# How many velocity intervals does my run need?

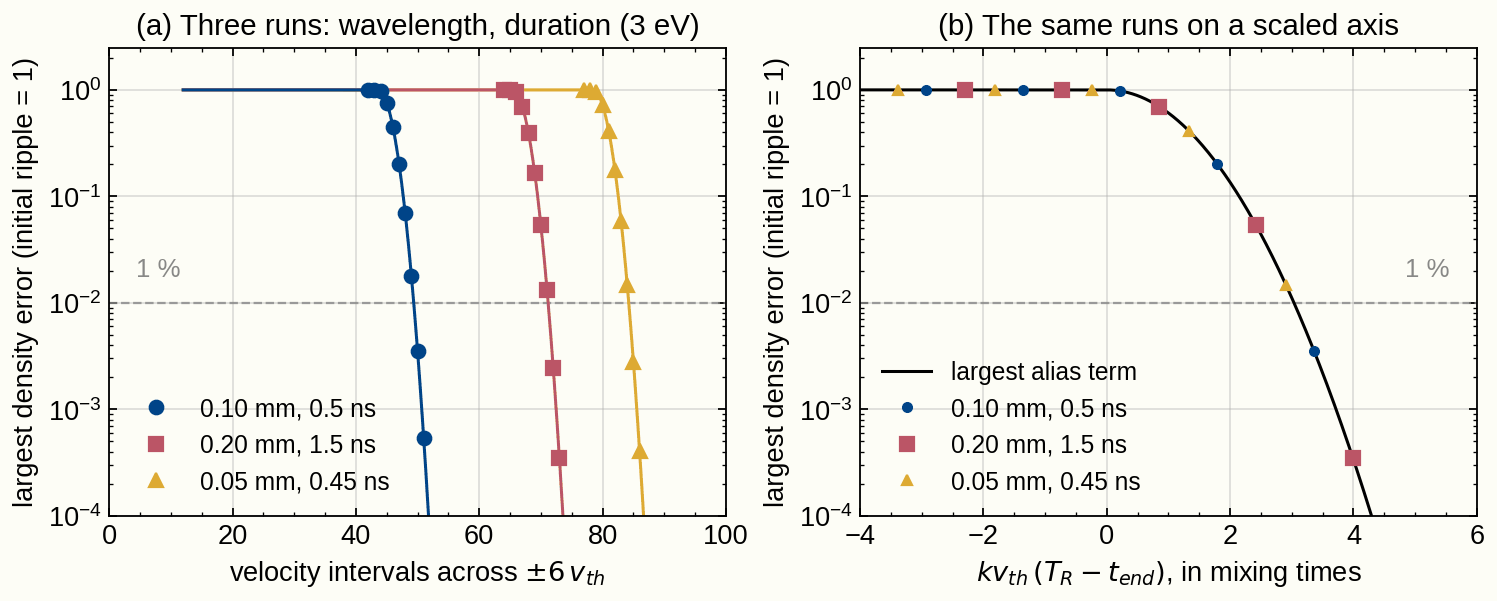

**Question**

I'm following a density ripple in freely streaming electrons at 3 eV. My wavelength is 0.08 mm and I need 1 ns, with a density error below 1 % of the initial ripple. The velocity grid spans $\pm 6\,v_{th}$. None of the three runs in (a) is mine. How do I get my number of intervals from this?

**Answer**

Use (b) for the safety margin and one line of arithmetic for the rest.

The error comes from a false return of the ripple. Electrons on neighbouring velocity nodes drift apart, and when they are exactly one wavelength apart, all the nodes are back in phase. With $N$ intervals of width $12\,v_{th}/N$, wavelength $L$ and run length $t_{end}$, the return falls exactly at the end of the run if

$$N_0 = \frac{12\,v_{th}\,t_{end}}{L}.$$

At 3 eV, $v_{th}=\sqrt{T_e/m}$ is 726.4 km/s, so a thermal electron covers 0.7264 mm in your 1 ns. That is 9.08 wavelengths, and $N_0 = 109.0$.

You need more than that, because the false ripple builds up before its peak, as the original decay played backwards. Panel (b) shows how early you must stop. Its horizontal axis is the time left between the end of the run and the full return $T_R$, in mixing times $1/(kv_{th})$, where $k=2\pi/L$. Find where the black curve meets the dashed line and call that reading $M$. On your grid each mixing time costs $6/\pi = 1.91$ intervals, so

$$N = 109.0 + 1.91\,M.$$

Round up and you should get **115**. Misreading $M$ by 0.1 shifts the sum by only 0.2 and leaves the rounded answer alone.

**Should you take exactly 115?**

I'd take 120. Follow the black curve from 1 % down to $10^{-3}$: you move right by about 0.7 mixing times, which costs little more than one interval. Accuracy is cheap here. With 120 intervals you sit at 5.8 on the axis of (b), well past the point where the curve leaves the bottom of the plot.

Run length is what you pay for. Doubling $t_{end}$ adds another 109 intervals, while the margin stays the same. You can see this split in (a): the three drops start at very different $N$, but each takes about the same number of intervals to reach the dashed line.

Their order is worth a look too. The shortest run needs the finest grid, because what counts is $t_{end}/L$, the number of wavelengths crossed, and that run has the shortest wavelength.

**A warning about convergence tests**

Follow the blue line in (a) from 20 to 40 intervals. The grid is twice as fine and the largest error hasn't moved. All that refinement has done is delay the false return, which still falls within the run. So don't extrapolate an error trend from coarse grids; compute $N_0$ first and start above it.

**When the recipe holds**

The curves are for a Maxwellian on evenly spaced nodes, without electric field or collisions, and with the streaming in space and time treated exactly. Errors from your time stepping or spatial grid come on top. If your ripple contains several wavelengths, put the shortest one into $N_0$.

If the wavelength is not short compared with $2\pi$ Debye lengths, the ripple's own field changes how the density decays, and with it how the false return builds up. The margin $M$ from (b) then no longer applies. $N_0$ still does for a weak ripple, because the nodes stream back into phase at $T_R$ with or without the field. Start above $N_0$ and add intervals until the density at the end of the run stops changing.